\section*{Berezin--Lieb inequalities}

\subsection*{Statement}

Let $|z\rangle$ be a family of unit vectors in a separable Hilbert space, and let a positive measure $d\mu(z)$ resolve the identity,
\begin{equation}\label{eq:res}
\int d\mu(z)\,|z\rangle\langle z| = 1 .
\end{equation}
Let $H$ be self-adjoint with an orthonormal eigenbasis, $H|k\rangle=E_k|k\rangle$. Its lower symbol $H_Q$ and an upper (diagonal, or $P$) symbol $H_P$ are defined by
\begin{equation}\label{eq:sym}
H_Q(z)=\langle z|H|z\rangle ,\qquad H=\int d\mu(z)\,H_P(z)\,|z\rangle\langle z| .
\end{equation}
Operator integrals are understood through their matrix elements in the eigenbasis. We assume that a real upper symbol exists and that $\sum_k E_k|\langle k|z\rangle|^2$ and $\int d\mu\,H_P|\langle k|z\rangle|^2$ converge absolutely. Then, for $\beta=1/k_BT>0$,
\begin{equation}\label{eq:BL}
\int d\mu\,e^{-\beta H_Q}\;\le\; Z=\mathrm{Tr}\,e^{-\beta H}\;\le\;\int d\mu\,e^{-\beta H_P},
\end{equation}
where the value $+\infty$ is allowed.

For spins we use dimensionless operators with $\mathbf S_i^2=S(S+1)$. A Hamiltonian $H(\mathbf S_1,\dots,\mathbf S_N)$ is called linear in each spin if it is a real linear combination of products of spin components in which each site occurs at most once. Let $\boldsymbol\Omega$ be the unit vector with polar angles $\theta,\phi$, and let $d\nu=\sin\theta\,d\theta\,d\phi/4\pi$ be the normalised angular measure. The classical partition function for spins of length $\sigma$ is
\begin{equation}\label{eq:Zcl}
Z_{\rm cl}(\sigma)=\int\prod_{i=1}^N d\nu_i\;e^{-\beta H(\sigma\boldsymbol\Omega_1,\dots,\sigma\boldsymbol\Omega_N)} .
\end{equation}
For a Hamiltonian linear in each spin,
\begin{equation}\label{eq:spin}
Z_{\rm cl}(S)\;\le\;\frac{Z}{(2S+1)^N}\;\le\;Z_{\rm cl}(S+1).
\end{equation}
Problems 1 to 4 prove these statements and apply the first to a boson mode. Problems 5 to 7 turn the second into numerical bounds on the free energy of a Heisenberg model of EuO.

\subsection*{Problem 1. The general inequalities}

Prove \eqref{eq:BL} from \eqref{eq:res} and \eqref{eq:sym}.

\paragraph{Solution.}
Put $p_k(z)=|\langle k|z\rangle|^2\ge0$. The normalisation of $|z\rangle$ and the diagonal elements of \eqref{eq:res} give
\begin{equation}\label{eq:prob}
\sum_k p_k(z)=1,\qquad \int d\mu(z)\,p_k(z)=1 .
\end{equation}
Thus $p_k(z)$ is a probability distribution over $k$ at fixed $z$, and a probability density over $z$ at fixed $k$. By \eqref{eq:sym}, each symbol enters an average with one of these distributions:
\begin{equation}\label{eq:means}
H_Q(z)=\sum_k p_k(z)E_k,\qquad E_k=\int d\mu(z)\,p_k(z)H_P(z).
\end{equation}
The function $e^{-\beta E}$ is convex in $E$. By Jensen's inequality its value at an average does not exceed its average, so
\begin{equation}\label{eq:jensen}
e^{-\beta H_Q(z)}\le\sum_k p_k(z)\,e^{-\beta E_k},\qquad
e^{-\beta E_k}\le\int d\mu(z)\,p_k(z)\,e^{-\beta H_P(z)} .
\end{equation}
Integrate the first inequality over $z$ and sum the second over $k$. All terms are non-negative, so Tonelli's theorem allows sum and integral to be interchanged. By \eqref{eq:prob} the right side of the first becomes $Z$, and the right side of the second becomes $\int d\mu\,e^{-\beta H_P}$. These are the two halves of \eqref{eq:BL}.

\subsection*{Problem 2. One boson mode}

Let $H=\varepsilon a^\dagger a$ with $[a,a^\dagger]=1$ and $\varepsilon>0$. Take the coherent states $|z\rangle=e^{-|z|^2/2}\sum_k z^k|k\rangle/\sqrt{k!}$ and the measure $d\mu=d^2z/\pi$. Show that $H_Q=\varepsilon|z|^2$ and $H_P=\varepsilon(|z|^2-1)$, and evaluate \eqref{eq:BL}.

\paragraph{Solution.}
Write $z=\sqrt t\,e^{i\phi}$, so that $d\mu=dt\,d\phi/2\pi$ and $p_k=e^{-t}t^k/k!$. For a symbol that depends on $t$ alone, the integral over $\phi$ removes the off-diagonal matrix elements. The diagonal ones follow from
\begin{equation}\label{eq:poisson}
\int_0^\infty p_k\,dt=1,\qquad \sum_k k\,p_k=t,\qquad \int_0^\infty (t-1)\,p_k\,dt=k .
\end{equation}
The first relation proves \eqref{eq:res}, the second gives $H_Q$, and the third gives $H_P$. With $y=\beta\varepsilon$, the two integrals over $t$ and the geometric series for $Z$ yield
\begin{equation}\label{eq:boson}
\frac1y\;\le\;\frac1{1-e^{-y}}\;\le\;\frac{e^{y}}{y}.
\end{equation}
The ratio of the two bounds is $e^y$ and tends to one as $y\to0$. The function $|z|^2$ is the lower symbol of the normally ordered product $a^\dagger a$ and the upper symbol of the antinormally ordered product $aa^\dagger$.

\subsection*{Problem 3. The symbols of a spin}

Represent a spin $S$ by $n=2S$ bosons in two modes $a$ and $b$, with
\begin{equation}\label{eq:schwinger}
S^+=a^\dagger b,\qquad S^-=b^\dagger a,\qquad S^z=\tfrac12\,(a^\dagger a-b^\dagger b).
\end{equation}
With $u=\cos(\theta/2)$ and $v=e^{i\phi}\sin(\theta/2)$, define the spin coherent state
\begin{equation}\label{eq:cs}
|\boldsymbol\Omega;n\rangle=\frac{(ua^\dagger+vb^\dagger)^n}{\sqrt{n!}}\,|0\rangle
=\sum_{q=0}^n\binom nq^{1/2}u^{n-q}v^q\,|n-q,q\rangle ,
\end{equation}
where $|n-q,q\rangle$ has $n-q$ bosons in mode $a$ and $q$ in mode $b$. Show that $d\mu=(2S+1)\,d\nu$ resolves the identity, and that the spin vector has the symbols
\begin{equation}\label{eq:spinsym}
\mathbf S_Q=S\,\boldsymbol\Omega,\qquad \mathbf S_P=(S+1)\,\boldsymbol\Omega .
\end{equation}

\paragraph{Solution.}
The squared norm of \eqref{eq:cs} is $(|u|^2+|v|^2)^n=1$. With $t=\sin^2(\theta/2)$ the measure becomes $d\nu=dt\,d\phi/2\pi$, where $0\le t\le1$. The integral over $\phi$ removes the off-diagonal elements of the projector onto \eqref{eq:cs}. The diagonal elements give Euler's beta integral,
\begin{equation}\label{eq:beta}
\binom nq\int_0^1 t^q(1-t)^{n-q}\,dt=\frac1{n+1}.
\end{equation}
The identity on the sector with $n$ bosons is therefore
\begin{equation}\label{eq:resn}
1_n=(n+1)\int d\nu\,|\boldsymbol\Omega;n\rangle\langle\boldsymbol\Omega;n| ,
\end{equation}
which is \eqref{eq:res} with $d\mu=(2S+1)\,d\nu$.

Let $c$ and $c'$ each stand for $a$ or $b$, and let $\lambda$ and $\lambda'$ be the corresponding amplitudes $u$ or $v$. Commuting $c$ through the power in \eqref{eq:cs} gives
\begin{equation}\label{eq:lowering}
c\,|\boldsymbol\Omega;n\rangle=\sqrt n\,\lambda\,|\boldsymbol\Omega;n-1\rangle .
\end{equation}
Hence the normally ordered product $c'^\dagger c$ has the lower symbol $n\lambda'^*\lambda$.

The antinormally ordered product $c\,c'^\dagger$ passes through the sector with $n+1$ bosons. Insert \eqref{eq:resn} for that sector and use \eqref{eq:lowering} on both sides. On the sector with $n$ bosons this gives
\begin{equation}\label{eq:anti}
c\,c'^\dagger=c\,1_{n+1}\,c'^\dagger=(n+2)(n+1)\int d\nu\,\lambda'^*\lambda\,|\boldsymbol\Omega;n\rangle\langle\boldsymbol\Omega;n| .
\end{equation}
The factor $n+1$ belongs to $d\mu$, so $c\,c'^\dagger$ has the upper symbol $(n+2)\lambda'^*\lambda$.

The spin components keep their form under reordering: $S^+=b\,a^\dagger$, $S^-=a\,b^\dagger$ and $S^z=\frac12(aa^\dagger-bb^\dagger)$, since the two commutators cancel in $S^z$. Their upper symbols thus follow from their lower symbols by the replacement $n\to n+2$. Finally,
\begin{equation}\label{eq:hopf}
u^*v=\tfrac12(\Omega^x+i\Omega^y),\qquad |u|^2-|v|^2=\Omega^z .
\end{equation}
With $S^\pm=S^x\pm iS^y$ we obtain $\mathbf S_Q=\frac12n\,\boldsymbol\Omega$ and $\mathbf S_P=\frac12(n+2)\,\boldsymbol\Omega$, which is \eqref{eq:spinsym}.

\subsection*{Problem 4. Many spins}

Prove \eqref{eq:spin} for a Hamiltonian that is linear in each spin.

\paragraph{Solution.}
Take the tensor products of the states \eqref{eq:cs}, one for each site. By \eqref{eq:resn} they resolve the identity with the measure
\begin{equation}\label{eq:prodmeasure}
d\mu=(2S+1)^N\prod_{i=1}^N d\nu_i .
\end{equation}
Each term of $H$ is a tensor product whose factor on a given site is either the identity or one spin component. Its expectation value in a product state factorises into one-site expectation values. Its diagonal representation is likewise the tensor product of the one-site representations. Both symbols of the identity are $1$, so \eqref{eq:spinsym} gives, term by term,
\begin{equation}\label{eq:Hsym}
H_Q=H(S\boldsymbol\Omega_1,\dots,S\boldsymbol\Omega_N),\qquad
H_P=H\bigl((S+1)\boldsymbol\Omega_1,\dots,(S+1)\boldsymbol\Omega_N\bigr).
\end{equation}
The Hilbert space has finite dimension and both symbols are real and bounded, so the premises of \eqref{eq:BL} hold. Inserting \eqref{eq:prodmeasure} and \eqref{eq:Hsym} and dividing by $(2S+1)^N$ gives \eqref{eq:spin}.

\subsection*{Problem 5. The Heisenberg ferromagnet}

Consider $N$ spins joined by $N_b\ge1$ bonds, each pair counted once, in zero field:
\begin{equation}\label{eq:heis}
H=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j,\qquad J>0 .
\end{equation}
(a) Show that at each temperature there is a unique length $\sigma_*$ in $[S,S+1]$ with $Z/(2S+1)^N=Z_{\rm cl}(\sigma_*)$. (b) Show that $\sigma_*\to\sqrt{S(S+1)}$ as $T\to\infty$ and $\sigma_*\to S$ as $T\to0$. (c) Show that the model becomes classical as $S\to\infty$ at fixed $\beta JS^2$.

\paragraph{Solution.}
(a) Let $\langle\cdots\rangle_0$ be the average with $\prod_i d\nu_i$, and define
\begin{equation}\label{eq:Psi}
X=\sum_{\langle ij\rangle}\boldsymbol\Omega_i\cdot\boldsymbol\Omega_j,\qquad
\Psi(K)=\ln\bigl\langle e^{KX}\bigr\rangle_0 .
\end{equation}
Then $\ln Z_{\rm cl}(\sigma)=\Psi(\beta J\sigma^2)$, and \eqref{eq:spin} reads
\begin{equation}\label{eq:sandwich}
\Psi(K_-)\le\ln\frac{Z}{(2S+1)^N}\le\Psi(K_+),\qquad K_-=\beta JS^2,\quad K_+=\beta J(S+1)^2 .
\end{equation}
We have $\Psi'(0)=\langle X\rangle_0=0$. The second derivative $\Psi''(K)$ is the variance of $X$ with the weight $e^{KX}$, and it is positive because $X$ is not constant. So $\Psi$ is continuous and strictly increasing for $K>0$, and the intermediate value theorem gives a unique $\sigma_*$.

(b) In the trace divided by $(2S+1)^N$, a spin component averages to zero and $S_i^\alpha S_i^\gamma$ averages to $\delta_{\alpha\gamma}S(S+1)/3$. The square of a bond term thus averages to $[S(S+1)]^2/3$. The product of two different bond terms averages to zero, because some site occurs in it once. The classical averages follow the same rules with $1$ in place of $S(S+1)$. Hence
\begin{equation}\label{eq:highT}
\ln\frac{Z}{(2S+1)^N}=\frac{N_b}{6}\bigl[\beta JS(S+1)\bigr]^2+O(\beta^3),\qquad
\Psi(K)=\frac{N_bK^2}{6}+O(K^3).
\end{equation}
Equating the two gives $\sigma_*^2\to S(S+1)$ as $\beta\to0$.

For low temperature, couple the two spins of a bond to total spin $\ell=0,\dots,2S$. The eigenvalues of the bond operator are
\begin{equation}\label{eq:pair}
\mathbf S_i\cdot\mathbf S_j=\tfrac12\bigl[\ell(\ell+1)-2S(S+1)\bigr],
\end{equation}
with multiplicity $2\ell+1$. The largest is $S^2$, at $\ell=2S$. The fully polarised state attains it on all bonds at once, so the ground-state energy is $-N_bJS^2$ and $\ln Z/\beta\to N_bJS^2$. The continuous function $X$ has the maximum $N_b$, so $\Psi(K)/K\to N_b$ as $K\to\infty$. Comparison gives $\sigma_*\to S$.

(c) Since $X\le N_b$, we have $\Psi'\le N_b$. Equation \eqref{eq:sandwich} then gives
\begin{equation}\label{eq:limit}
0\le\frac1N\ln\frac{Z}{(2S+1)^N}-\frac{\Psi(K_-)}N\le\frac{N_b}{N}\,K_-\,\frac{2S+1}{S^2}.
\end{equation}
At fixed $K_-$ the right side vanishes as $S\to\infty$, uniformly in $N$ if $N_b/N$ is bounded.

\subsection*{Problem 6. Closed bounds on the face-centred cubic lattice}

Let the bonds in \eqref{eq:heis} join nearest neighbours in a cube with open boundaries cut from the face-centred cubic lattice. For this finite-range interaction the thermodynamic limit exists; write $\psi(K)=\lim\Psi(K)/N$. Define
\begin{equation}\label{eq:gL}
g(x)=\frac{\sinh x}{x},\qquad L(x)=\frac{g'(x)}{g(x)}=\coth x-\frac1x ,
\end{equation}
\begin{equation}\label{eq:w}
w(K,x)=6K\,L(x)^2-x\,L(x)+\ln g(x).
\end{equation}
Show that, for $K>0$ and any $x>0$,
\begin{equation}\label{eq:clbounds}
\max\bigl\{\ln g(K),\;w(K,x)\bigr\}\;\le\;\psi(K)\;\le\;\ln g(6K).
\end{equation}

\paragraph{Solution.}
The 12 neighbours of a site lie in opposite pairs along the six face diagonals. Split $X=\sum_{r=1}^6X_r$, where $X_r$ contains the $N_r$ bonds along direction $r$. In the thermodynamic limit $N_r/N\to1$ and $N_b/N\to6$. The bonds of one direction form disjoint open chains. Integration over the spin at the end of a chain gives
\begin{equation}\label{eq:end}
\int d\nu\,e^{K\boldsymbol\Omega\cdot\boldsymbol\Omega'}=\frac12\int_{-1}^1e^{K\xi}\,d\xi=g(K),
\end{equation}
whatever the direction of its neighbour $\boldsymbol\Omega'$. Removing the spins one after another gives $\langle e^{KX_r}\rangle_0=g(K)^{N_r}$.

For the upper bound, apply H\"older's inequality to six factors with equal exponents:
\begin{equation}\label{eq:holder}
\Bigl\langle\prod_r e^{KX_r}\Bigr\rangle_0\le\prod_r\bigl\langle e^{6KX_r}\bigr\rangle_0^{1/6}=g(6K)^{N_b/6}.
\end{equation}
The logarithm divided by $N$ tends to $\ln g(6K)$.

For the lower bounds, let $\rho$ be a positive probability density with respect to $\prod_i d\nu_i$. Jensen's inequality applied to $\langle e^{KX}\rangle_0=\langle e^{KX-\ln\rho}\rangle_\rho$ gives
\begin{equation}\label{eq:gibbs}
\Psi(K)\ge K\langle X\rangle_\rho-\langle\ln\rho\rangle_\rho .
\end{equation}
First choose $\rho=e^{KX_1}/g(K)^{N_1}$. The chains along direction 1 are then independent, and each spin has zero mean. Bonds of the other five directions join different chains and average to zero. The right side of \eqref{eq:gibbs} is therefore $N_1\ln g(K)$.

Next choose $\rho=\prod_i e^{x\Omega_i^z}/g(x)$. The spins are independent, with mean $L(x)$ along the $z$ axis. The right side of \eqref{eq:gibbs} is $N_bKL^2-N(xL-\ln g)$, which per site tends to $w(K,x)$. This completes the proof of \eqref{eq:clbounds}.

Since $\partial w/\partial x=L'(x)\,[12KL(x)-x]$, the second bound is stationary when
\begin{equation}\label{eq:stat}
x=12K\,L(x).
\end{equation}
Because $L(x)=x/3+O(x^3)$ and $L(x)<1$, this equation has a positive root for $K>1/4$.

\subsection*{Problem 7. A Heisenberg model of EuO}

EuO has the rock-salt structure, so its Eu sites form a face-centred cubic lattice. Compiled values are the lattice constant $a_{\rm L}=5.144$~\AA\ (S\"ollinger 2010) and the Curie temperature $T_C=69.3$~K (arXiv:1003.2039). Assume the model \eqref{eq:heis} with $S=7/2$ on each Eu site and nearest-neighbour exchange. Take as its assumed coupling $J$ the value for which the mean-field ordering temperature equals $T_C$. All results below belong to this model.

(a) Find $J$ and $K_\pm$. (b) Check \eqref{eq:sandwich} for a single pair of spins at $T_C$. (c) Bound the free energy per site, $f=-k_BT\lim N^{-1}\ln Z$, as $T\to0$ and at $40$~K, $T_C$, $150$~K and $300$~K. Convert the bounds at $T_C$ to a free energy per volume.

\paragraph{Solution.}
(a) Replacing the 12 neighbours of a spin by their mean value $m$ gives the one-site Hamiltonian $-12JmS^z$. To first order in $m$, it produces $\langle S^z\rangle=4\beta JS(S+1)\,m$. The mean-field ordering temperature is the one at which this equals $m$, so
\begin{equation}\label{eq:J}
J=\frac{k_BT_C}{4S(S+1)}=0.0948\ \mathrm{meV},\qquad \frac{J}{k_B}=1.10\ \mathrm K .
\end{equation}
The two classical couplings are
\begin{equation}\label{eq:Kpm}
K_-=\frac{13.5\ \mathrm K}{T},\qquad K_+=\frac{22.3\ \mathrm K}{T}.
\end{equation}
Thus \eqref{eq:sandwich} encloses the quantum result between values of one classical function at two temperatures whose ratio is $(1+1/S)^2=1.65$.

(b) For a pair, \eqref{eq:end} gives $\Psi=\ln g$, and \eqref{eq:pair} gives
\begin{equation}\label{eq:Zpair}
Z_2=\sum_{\ell=0}^{2S}(2\ell+1)\exp\Bigl\{\tfrac12\beta J\bigl[\ell(\ell+1)-2S(S+1)\bigr]\Bigr\}.
\end{equation}
At $T_C$ the three members of \eqref{eq:sandwich} are
\begin{equation}\label{eq:paircheck}
0.00629\;<\;0.01037\;<\;0.01716.
\end{equation}
Solving $g(\beta J\sigma_*^2)=Z_2/(2S+1)^2$ gives $\sigma_*=3.966$. This lies between $7/2$ and $9/2$, and within one percent of the high-temperature limit $\sqrt{S(S+1)}=3.969$.

(c) Combine \eqref{eq:sandwich} with \eqref{eq:clbounds} and multiply by $-k_BT$, which reverses the inequalities. With $2S+1=8$ the result is $f_{\rm lo}\le f\le f_{\rm hi}$, where
\begin{equation}\label{eq:flo}
f_{\rm lo}=-k_BT\bigl[\ln8+\ln g(6K_+)\bigr],
\end{equation}
\begin{equation}\label{eq:fhi}
f_{\rm hi}=-k_BT\bigl[\ln8+\psi_{\rm low}\bigr],
\end{equation}
and $\psi_{\rm low}$ may be either $\ln g(K_-)$ or $w(K_-,x)$.

At $40$~K we have $K_->1/4$. The root of \eqref{eq:stat} is $x=2.46$, and $w=0.111$ exceeds $\ln g(K_-)=0.0188$, so we use $w$. At the three higher temperatures $K_-<1/4$, and we use $\ln g(K_-)$.

For $T\to0$ choose $x=12K_-$. At large argument $L\to1$ and $\ln g(x)=x-\ln2x+o(1)$, so both $w(K,12K)/K$ and $\ln g(6K)/K$ tend to $6$. Hence $f_{\rm lo}\to-6J(S+1)^2$ and $f_{\rm hi}\to-6JS^2$. The latter is the ground-state energy per site found in Problem 5.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $K_-$ & $K_+$ & $f_{\rm lo}$ (meV) & $f_{\rm hi}$ (meV)\\
\hline
$\to0$ & $\infty$ & $\infty$ & $-11.52$ & $-6.97$\\
40 & 0.337 & 0.557 & $-12.13$ & $-7.55$\\
69.3 & 0.194 & 0.321 & $-15.75$ & $-12.46$\\
150 & 0.090 & 0.148 & $-28.55$ & $-26.90$\\
300 & 0.045 & 0.074 & $-54.61$ & $-53.77$\\
\hline
\end{tabular}
\end{center}

The width $f_{\rm hi}-f_{\rm lo}$ contains both the gap in \eqref{eq:sandwich} and the gaps in \eqref{eq:clbounds}. It is $3.29$~meV at $T_C$ and falls to $0.841$~meV at $300$~K.

The two bounds are about 4.5 meV apart at low temperature, where the upper one tends to the exact ground-state energy, and they draw together above $T_C$. The figure shows $f_{\rm lo}$ and $f_{\rm hi}$ for $S=7/2$ and $J=0.0948$ meV, with the free-spin term $-k_BT\ln 8$ subtracted. At each temperature $\psi_{\rm low}$ is the larger of $\ln g(K_-)$ and $w(K_-,x)$, with $x$ the positive root of \eqref{eq:stat} where one exists.

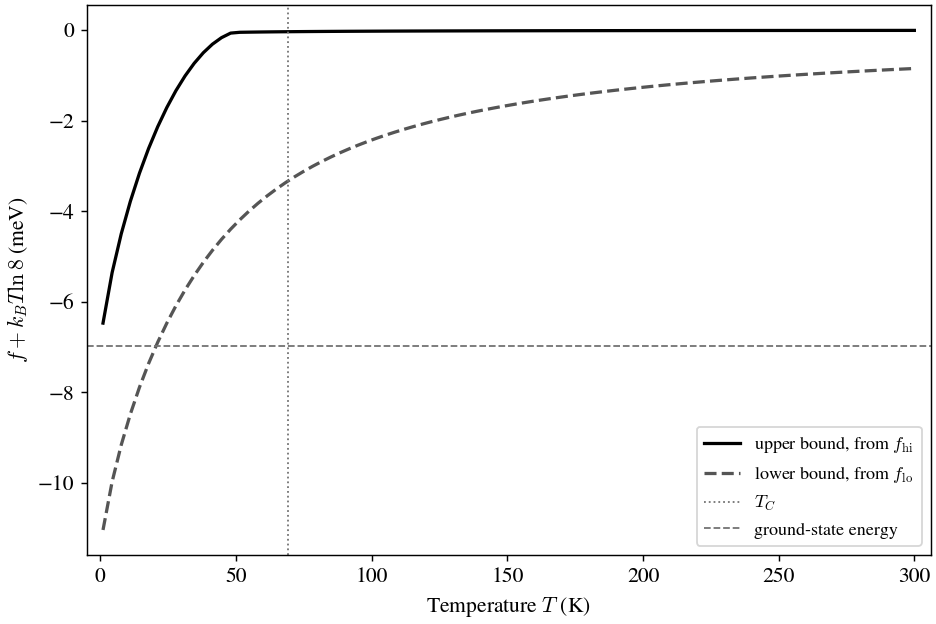

The cubic cell holds four Eu sites, so their density is $n_{\rm Eu}=4/a_{\rm L}^3=29.4\ \mathrm{nm}^{-3}$. At $T=T_C$ the magnetic free energy per volume of the model therefore satisfies
\begin{equation}\label{eq:final}
-74.1\ \mathrm{J\,cm^{-3}}\;\le\;n_{\rm Eu}f\;\le\;-58.6\ \mathrm{J\,cm^{-3}} .
\end{equation}